# Effective gap through the resist in shadow printing

## Problem

In shadow printing the pattern of an illuminated mask reaches the resist without a lens. An air gap of thickness $g$ separates the mask from a resist layer of thickness $t$ and refractive index $n$.

Show that, in the paraxial limit and without reflections, the diffraction pattern at the bottom of the resist is that of an air gap $g+t/n$. Deduce how the width of a shadow edge depends on the wavelength, the gap and the resist, and evaluate it for a thick resist layer.

## Premises and conventions

The mask lies in the plane $z=0$, light travels towards $+z$, and $\mathbf r=(x,y)$ is the lateral position. The gap fills $0<z<g$ and the resist fills $g<z<g+t$. The depth below the resist surface is $d=z-g$, so that $d=t$ is the resist bottom. Throughout, $\lambda$ is the **vacuum** wavelength and $k=2\pi/\lambda$. The time factor $e^{-i\omega t}$ is omitted.

- **P1. Scalar wave.** The light is monochromatic and is described by a complex amplitude $U$. In a medium of index $\nu$ it obeys the Helmholtz equation $\nabla^2U+\nu^2k^2U=0$.
- **P2. Plane, homogeneous layers.** The gap has $\nu=1$. The resist has a real index $\nu=n\ge 1$ that does not change during the exposure. Both layers are parallel to the mask and laterally unbounded.
- **P3. Thin mask.** A plane wave of amplitude $U_0$ falls normally on the mask. The field just behind it is $U_0\,m(\mathbf r)$, where $m$ is the amplitude transmission.
- **P4. No reflections.** No wave returns from the resist surface or from the substrate. Every plane-wave component crosses the resist surface with one and the same amplitude factor $\tau$.
- **P5. Paraxial limit.** The longitudinal wave number of each component is replaced by its expansion to second order in the lateral wave number. Step 9 derives the error of this replacement.

The lateral Fourier transform and its inverse are

$$\tilde U(\mathbf q,z)=\int U(\mathbf r,z)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r,\qquad U(\mathbf r,z)=\int \tilde U(\mathbf q,z)\,e^{i\mathbf q\cdot\mathbf r}\,\frac{d^2q}{(2\pi)^2}.$$

We write $q=|\mathbf q|$ and $s=q/k$. For $s<1$, $s$ is the sine of the angle between the component's direction in air and the $z$ axis.

## Solution

### Step 1. Propagation in one homogeneous layer

Under the Fourier transform the lateral part of the Laplacian becomes a factor $-q^2$. The Helmholtz equation of P1 then becomes an ordinary differential equation for each $\mathbf q$:

$$\frac{\partial^2\tilde U}{\partial z^2}+\left(\nu^2k^2-q^2\right)\tilde U=0 .$$

Its solutions are $e^{+i\kappa z}$ and $e^{-i\kappa z}$, with

$$\kappa=\sqrt{\nu^2k^2-q^2}=k\sqrt{\nu^2-s^2}. \tag{1}$$

The root is taken positive for $s<\nu$ and positive imaginary for $s>\nu$. With the chosen time factor, $e^{+i\kappa z}$ travels or decays towards $+z$. The other solution travels or decays towards the mask and is excluded by P4. Crossing a thickness $\Delta z$ of one medium therefore multiplies the component by a single factor:

$$\tilde U(\mathbf q,z+\Delta z)=\tilde U(\mathbf q,z)\,e^{i\kappa\,\Delta z}. \tag{2}$$

### Step 2. Crossing into the resist

The boundary conditions at $z=g$ are linear and hold at every $\mathbf r$. Exponentials $e^{i\mathbf q\cdot\mathbf r}$ with different $\mathbf q$ are linearly independent, so each incident component feeds the transmitted component with the same $\mathbf q$. For a travelling wave that makes the angle $\theta$ with the axis in air and $\theta_r$ in the resist, conservation of $q$ reads

$$s=\sin\theta=n\sin\theta_r , \tag{3}$$

which is Snell's law.

Start from the spectrum $U_0\tilde m(\mathbf q)$ of P3. Apply (2) across the gap, multiply by $\tau$ at the surface, and apply (2) again down to the depth $d$:

$$\tilde U(\mathbf q,g+d)=\tau U_0\,\tilde m(\mathbf q)\,\exp\!\left[ik\left(g\sqrt{1-s^2}+d\sqrt{n^2-s^2}\right)\right]. \tag{4}$$

A clear mask, $m=1$, has the single component $s=0$ and gives the field

$$U_{\rm clear}=\tau U_0\,e^{ik(g+nd)}. \tag{5}$$

Define the normalised field $u=U/U_{\rm clear}$ and the normalised intensity $I=|u|^2$, so that $I=1$ under a clear mask at every depth. Dividing (4) by (5) removes $\tau$ and $U_0$:

$$\tilde u=\tilde m\,H,\qquad H(s)=\exp\!\left\{ik\left[g\left(\sqrt{1-s^2}-1\right)+d\left(\sqrt{n^2-s^2}-n\right)\right]\right\}. \tag{6}$$

The transfer function $H$ contains the whole effect of propagation on the pattern. Premise P5 has not yet been used.

### Step 3. The paraxial phase

Let $b=\sqrt{\nu^2-s^2}$ with $s<\nu$. From $(\nu-b)(\nu+b)=s^2$ it follows that $\nu-b=s^2/(\nu+b)$. Subtracting $s^2/(2\nu)$ and using the same relation once more gives

$$\nu-b-\frac{s^2}{2\nu}=\frac{s^2(\nu-b)}{2\nu(\nu+b)}=\frac{s^4}{2\nu(\nu+b)^2}.$$

The square root is thus split into its second-order expansion and a remainder:

$$\sqrt{\nu^2-s^2}=\nu-\frac{s^2}{2\nu}-\frac{s^4}{2\nu\left(\nu+\sqrt{\nu^2-s^2}\right)^2}. \tag{7}$$

Insert (7) into (6), with $\nu=1$ for the gap and $\nu=n$ for the resist. For $s<1$,

$$H(s)=\exp\!\left[-\frac{iks^2}{2}\left(g+\frac dn\right)-i\delta(s)\right], \tag{8}$$

where

$$\delta(s)=\frac{ks^4}{2}\left[\frac{g}{\left(1+\sqrt{1-s^2}\right)^2}+\frac{d}{n\left(n+\sqrt{n^2-s^2}\right)^2}\right]. \tag{9}$$

The phase $\delta$ is of fourth order in $s$, and P5 drops it. The paraxial transfer function, used for all $q$ in Steps 4 to 8, is

$$H_P(q)=\exp\!\left(-\frac{iq^2L}{2k}\right),\qquad L=g+\frac dn . \tag{10}$$

### Step 4. Equivalence with an air gap

Place the same mask in front of an observation plane at a distance $G$, with air all the way. Steps 1 to 3 apply with $g=G$ and $d=0$, and they give the transfer function $\exp[-iq^2G/(2k)]$.

If $G=L$, this equals (10) for every $\mathbf q$. The two fields then have the same Fourier transform and are the same function of $\mathbf r$, whatever the mask. Conversely, if the two transfer functions agree for all $q$, their derivatives with respect to $q^2$ at $q=0$ agree, which forces $G=L$. The equivalent air gap is therefore unique. At the resist bottom it is

$$g_{\rm eff}=g+\frac tn . \tag{11}$$

Two different lengths have appeared. The optical path $g+nt$ fixes the common phase in (5), which is independent of $\mathbf r$ and drops out of the intensity. The length $g+t/n$ fixes the phase differences between components, and these shape the pattern. The index stands in the denominator because the second-order term of (1) is $-q^2/(2\nu k)$: at fixed $q$ it is smaller in the resist than in air by the factor $n$.

### Step 5. The field in real space

A product of Fourier transforms corresponds to a convolution. Since $q^2=q_x^2+q_y^2$, the function (10) factorises, and its inverse transform is $h(x)h(y)$ with

$$h(x)=\frac1{2\pi}\int_{-\infty}^{\infty}\exp\!\left(iq_xx-\frac{iq_x^2L}{2k}\right)dq_x .$$

To evaluate this, use the Gaussian integral

$$\int_{-\infty}^{\infty}e^{-\beta q_x^2+iq_xx}\,dq_x=\sqrt{\frac\pi\beta}\;e^{-x^2/(4\beta)},\qquad \operatorname{Re}\beta>0,$$

with the principal square root. Set $\beta=\varepsilon+iL/(2k)$ and let $\varepsilon\to0^+$. Then $\beta\to i\lambda L/(4\pi)$, the root tends to $2\pi e^{-i\pi/4}/\sqrt{\lambda L}$, and the exponent tends to $i\pi x^2/(\lambda L)$. Hence

$$h(x)=\frac{e^{-i\pi/4}}{\ell}\exp\!\left(\frac{i\pi x^2}{\ell^2}\right),\qquad \ell=\sqrt{\lambda L}. \tag{12}$$

The kernel is even, and its integral over all $x$ is $H_P(0)=1$. The convolution of the mask with $h(x)h(y)$ is the Fresnel diffraction integral

$$u(\mathbf r)=\frac{-i}{\ell^2}\int m(\mathbf r')\exp\!\left(\frac{i\pi|\mathbf r-\mathbf r'|^2}{\ell^2}\right)d^2r' . \tag{13}$$

The four quantities $\lambda$, $g$, $d$ and $n$ enter (13) through the single length $\ell$. At the resist bottom

$$\ell^2=\lambda\left(g+\frac tn\right)=\lambda g+\frac{\lambda}{n}\,t . \tag{14}$$

The last form shows that each layer contributes its thickness times the wavelength inside it. The shortening of the wavelength in the resist is therefore already contained in $t/n$, and the wavelength that multiplies $g_{\rm eff}$ is the vacuum wavelength.

### Step 6. The scaling law

Consider masks of one shape and variable size $a$, written as $m(\mathbf r)=M(\mathbf r/a)$. Substituting $\mathbf r=a\boldsymbol\rho$ and $\mathbf r'=a\boldsymbol\rho'$ in (13) gives

$$u=-iN\int M(\boldsymbol\rho')\,e^{i\pi N|\boldsymbol\rho-\boldsymbol\rho'|^2}\,d^2\rho',\qquad N=\frac{a^2}{\lambda L}. \tag{15}$$

Two exposures with the same $N$ thus give the same image when positions are measured in units of $a$. Take any criterion of image quality that is stated in these reduced units, such as a required contrast. If it admits a smallest value $N=K^2$, the smallest size that meets it at the resist bottom is

$$a_{\min}=K\sqrt{\lambda\left(g+\frac tn\right)}. \tag{16}$$

The number $K$ depends on the shape and on the criterion. It is independent of $\lambda$, $g$, $t$ and $n$, because these do not appear in (15) apart from $N$.

### Step 7. The width of a shadow edge

Let the mask be opaque for $x<0$ and clear for $x>0$. The integral over $y'$ gives 1. With $\xi=x-x'$, and with the half-line integral of the even kernel equal to $\tfrac12$,

$$u(x)=\int_0^\infty h(x-x')\,dx'=\int_{-\infty}^{x}h(\xi)\,d\xi=\frac12+\int_0^x h(\xi)\,d\xi .$$

Introduce the reduced position $v=\sqrt2\,x/\ell$ and the Fresnel integrals

$$C(v)=\int_0^v\cos\frac{\pi p^2}{2}\,dp,\qquad S(v)=\int_0^v\sin\frac{\pi p^2}{2}\,dp .$$

Substitute $\xi=\ell p/\sqrt2$ and use $e^{-i\pi/4}/\sqrt2=(1-i)/2$:

$$u=\frac12+\frac{1-i}{2}\,(C+iS)=\frac{1-i}{2}\left[\left(\tfrac12+C\right)+i\left(\tfrac12+S\right)\right].$$

The intensity is

$$I(v)=\frac12\left[\left(\tfrac12+C(v)\right)^2+\left(\tfrac12+S(v)\right)^2\right]. \tag{17}$$

As $v\to\pm\infty$, both $C$ and $S$ tend to $\pm\tfrac12$. The intensity therefore tends to 1 on the clear side and to 0 in the shadow, and it equals $\tfrac14$ at the geometrical edge. With $\varphi=\pi v^2/2$, its derivative is

$$\frac{dI}{dv}=\left(\tfrac12+C\right)\cos\varphi+\left(\tfrac12+S\right)\sin\varphi . \tag{18}$$

**Tangent width.** Define the edge width $w$ as the distance over which the tangent to $I(x)$ at $x=0$ rises from 0 to 1. Equation (18) gives $dI/dv=\tfrac12$ at $v=0$, and $dv/dx=\sqrt2/\ell$. The slope is therefore $1/(\sqrt2\,\ell)$, and

$$w(d)=\sqrt2\,\ell=\sqrt{2\lambda\left(g+\frac dn\right)}. \tag{19}$$

Squaring gives $w(t)^2=w(0)^2+2\lambda t/n$. The width at the resist surface and the contribution of the resist add in quadrature.

**Half-intensity point.** For $0\le v\le1$ the angle $\varphi$ lies between 0 and $\pi/2$. There $C$ and $S$ are not negative, (18) is positive, and $I$ rises monotonically from $\tfrac14$ to 1.26. The equation $I=\tfrac12$ has one root in this interval, $v_h=$ 0.3536.

**First bright fringe.** For $1\le v\le\sqrt2$ we have $\cos\varphi\le0$ and $\sin\varphi\ge0$. Here $S$ increases and $C$ decreases to $C(\sqrt2)=$ 0.529, so both stay positive. It follows that

$$\frac{d^2I}{dv^2}=1+\pi v\left[\left(\tfrac12+S\right)\cos\varphi-\left(\tfrac12+C\right)\sin\varphi\right]\le1-\frac{\pi v}{2}<0 .$$

Since (18) is positive at $v=1$ and negative at $v=\sqrt2$, it has one zero between them. This is the first maximum on the clear side, at $v_1=$ 1.217, where $I=$ 1.370.

From $x=v\ell/\sqrt2=vw/2$, the two points lie at

$$x_h=\tfrac12v_h\,w(d),\qquad x_1=\tfrac12v_1\,w(d). \tag{20}$$

The same relation holds for any fixed value of $v$. Every distance between two specified points of the profile (17) therefore scales as $\sqrt{\lambda(g+d/n)}$. The contour $I=\tfrac14$ runs straight down at $x=0$, while the contours through $v_h$ and $v_1$ move away from the shadow as the depth increases.

The edge profile (17) of Step 7 is plotted against $x$ at the surface, the middle and the bottom of the resist, for $\lambda=$ 365 nm, $g=$ 10 µm, $t=$ 50 µm and an assumed index $n=$ 1.6. The three curves have the same shape and all pass through $I=\tfrac14$ at the geometrical edge. With depth the profile stretches in proportion to $\sqrt{g+d/n}$, so the fringes keep their height while the width $w$ grows from 2.70 µm at the surface to 5.49 µm at the bottom.

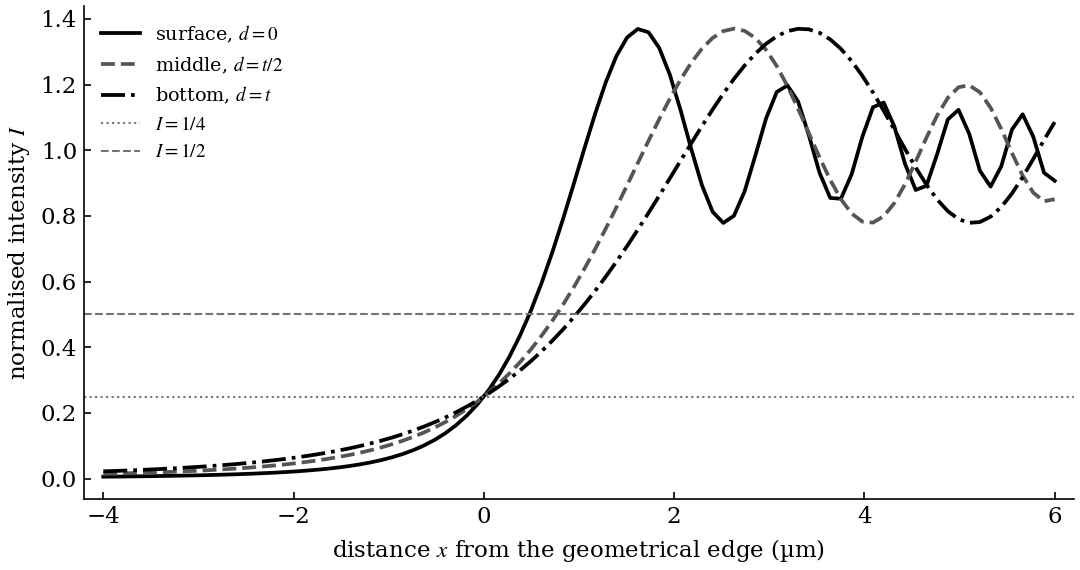

### Step 8. Two checks of the effective gap

**Rays.** A ray that leaves the mask at the angle $\theta$ is refracted according to (3). At the resist bottom its lateral displacement is

$$X=g\tan\theta+t\tan\theta_r=\frac{gs}{\sqrt{1-s^2}}+\frac{ts}{\sqrt{n^2-s^2}} .$$

To first order in $s$ this is $X=s\,(g+t/n)$, the displacement of the same ray after an air path $g_{\rm eff}$. A point at a distance $x$ from the geometrical edge is thus reached from the mask edge by the direction $s=x/g_{\rm eff}$.

**Paraxial wave equation.** By Steps 1 and 3, each normalised component in a medium of index $\nu$ obeys $\partial\tilde u/\partial z=-iq^2\tilde u/(2\nu k)$. In real space this is

$$2i\nu k\,\frac{\partial u}{\partial z}+\nabla_\perp^2u=0 ,$$

where $\nabla_\perp^2$ is the lateral Laplacian. Introduce the coordinate $\zeta=\int_0^z dz'/\nu(z')$, for which $\nu\,\partial/\partial z=\partial/\partial\zeta$. In both layers the equation becomes $2ik\,\partial u/\partial\zeta+\nabla_\perp^2u=0$, the equation for air. The field $u$ is continuous at the resist surface, because $U$ and $U_{\rm clear}$ acquire the same factor $\tau$. The resist bottom lies at $\zeta=g+t/n$, in agreement with (11).

### Step 9. Range of validity

The results rest on P1 to P5. Within P1 to P4, the error of P5 is fixed by the phase (9), whose leading term is

$$\delta(s)\simeq\frac{ks^4}{8}\left(g+\frac{d}{n^3}\right). \tag{21}$$

This term contains $d/n^3$ in place of $d/n$. For $n>1$ and $d>0$, no single air gap reproduces both the second-order and the fourth-order phase, so the equivalence belongs to the paraxial limit.

**Masks with a limited spectrum.** Let $m$ be square integrable, with a spectrum that vanishes for $s>s_m$, where $s_m<1$. Write $u_{\rm full}$ for the field computed with (6). In (9) the numerator grows and the denominators shrink with $s$, so $\delta(s)\le\delta(s_m)$. Parseval's theorem, together with $|e^{-i\delta}-1|\le\delta$ and $|H_P|=1$, gives

$$\int|u_{\rm full}-u|^2\,d^2r\le\delta(s_m)^2\int|u|^2\,d^2r . \tag{22}$$

The relative root-mean-square error of the field is at most $\delta(s_m)$. The condition $\delta(s_m)\ll1$ is therefore sufficient for P5.

**The sharp edge.** A step has an unlimited spectrum, so its width is checked directly. The one-dimensional kernel belonging to $H$ is even and has the integral $H(0)=1$. The argument of Step 7 again gives $u_{\rm full}(0)=\tfrac12$, and $du_{\rm full}/dx$ equals the kernel itself. At $x=0$ the slope $dI/dx=2\operatorname{Re}(u_{\rm full}^*\,du_{\rm full}/dx)$ is then the real part of the kernel. With $dq=k\,ds$ and $k/\pi=2/\lambda$,

$$\frac1{w_{\rm full}}=\frac{2J}{\lambda},\qquad J=\int_0^\infty\operatorname{Re}H(s)\,ds . \tag{23}$$

For $s>1$ the components decay in the gap, and $|H|\le e^{-kg\eta}$ with $\eta=\sqrt{s^2-1}$. Since $ds=\eta\,d\eta/s\le d\eta$, the part of $J$ beyond $s=n$ is bounded, for $g>0$, by

$$\int_n^\infty|H|\,ds\le\frac{e^{-kg\sqrt{n^2-1}}}{kg}. \tag{24}$$

## Result

Under P1 to P5 the normalised field at the resist bottom is, for any mask, the field behind an air gap $g_{\rm eff}$. The shadow edge there has the tangent width $w$:

$$\boxed{\,g_{\rm eff}=g+\frac tn,\qquad w=\sqrt{2\lambda\left(g+\frac tn\right)}\,}$$

Here $\lambda$ is the vacuum wavelength.

## Numerical illustration

An epoxy resist of thickness $t=$ 50 µm is exposed at $\lambda=$ 365 nm across a gap $g=$ 10 µm. The resist is represented by a model layer that obeys P2 and P4, with an assumed index $n=$ 1.6. The values below are those of this model.

**Effective gap.** The resist adds $t/n=$ 31.25 µm to the gap, so (11) gives $g_{\rm eff}=$ 41.25 µm. By (14), the diffraction length at the bottom is $\ell=$ 3.88 µm, and the resist supplies 76 % of $\ell^2$.

**Edge profile.** Equations (10), (19) and (20) give the following values.

| Plane | $d$ (µm) | $L$ (µm) | $w$ (µm) | $x_h$ (µm) | $x_1$ (µm) |
|---|---|---|---|---|---|
| Surface | 0 | 10.00 | 2.70 | 0.478 | 1.64 |
| Middle | 25 | 25.62 | 4.33 | 0.765 | 2.63 |
| Bottom | 50 | 41.25 | 5.49 | 0.970 | 3.34 |

From surface to bottom the edge widens by the factor $\sqrt{1+t/(ng)}=$ 2.03, and the half-intensity contour moves 0.493 µm towards the clear side. Counting the resist as air, with the distance $g+t$, would give a width of 6.62 µm, which is larger than $w$ by 21 %.

**Check of the paraxial premise.** The first bright fringe at the bottom is reached from the mask edge by the direction $s=x_1/g_{\rm eff}=$ 0.0810. For this component the dropped phase (9) is 0.0021 rad.

Numerical integration of (23) from $s=0$ to $s=n$, with the unexpanded transfer function (6) at $d=t$, gives $J=$ 0.033267. The bound (24) on the rest of the integral is 2.4 × 10⁻⁹⁶. The resulting width is $w_{\rm full}=$ 5.4859 µm, against 5.4875 µm from (19), a difference of 0.028 %.

The bottom of the model resist thus receives the shadow of an air gap of 41.25 µm, with an edge width of 5.49 µm.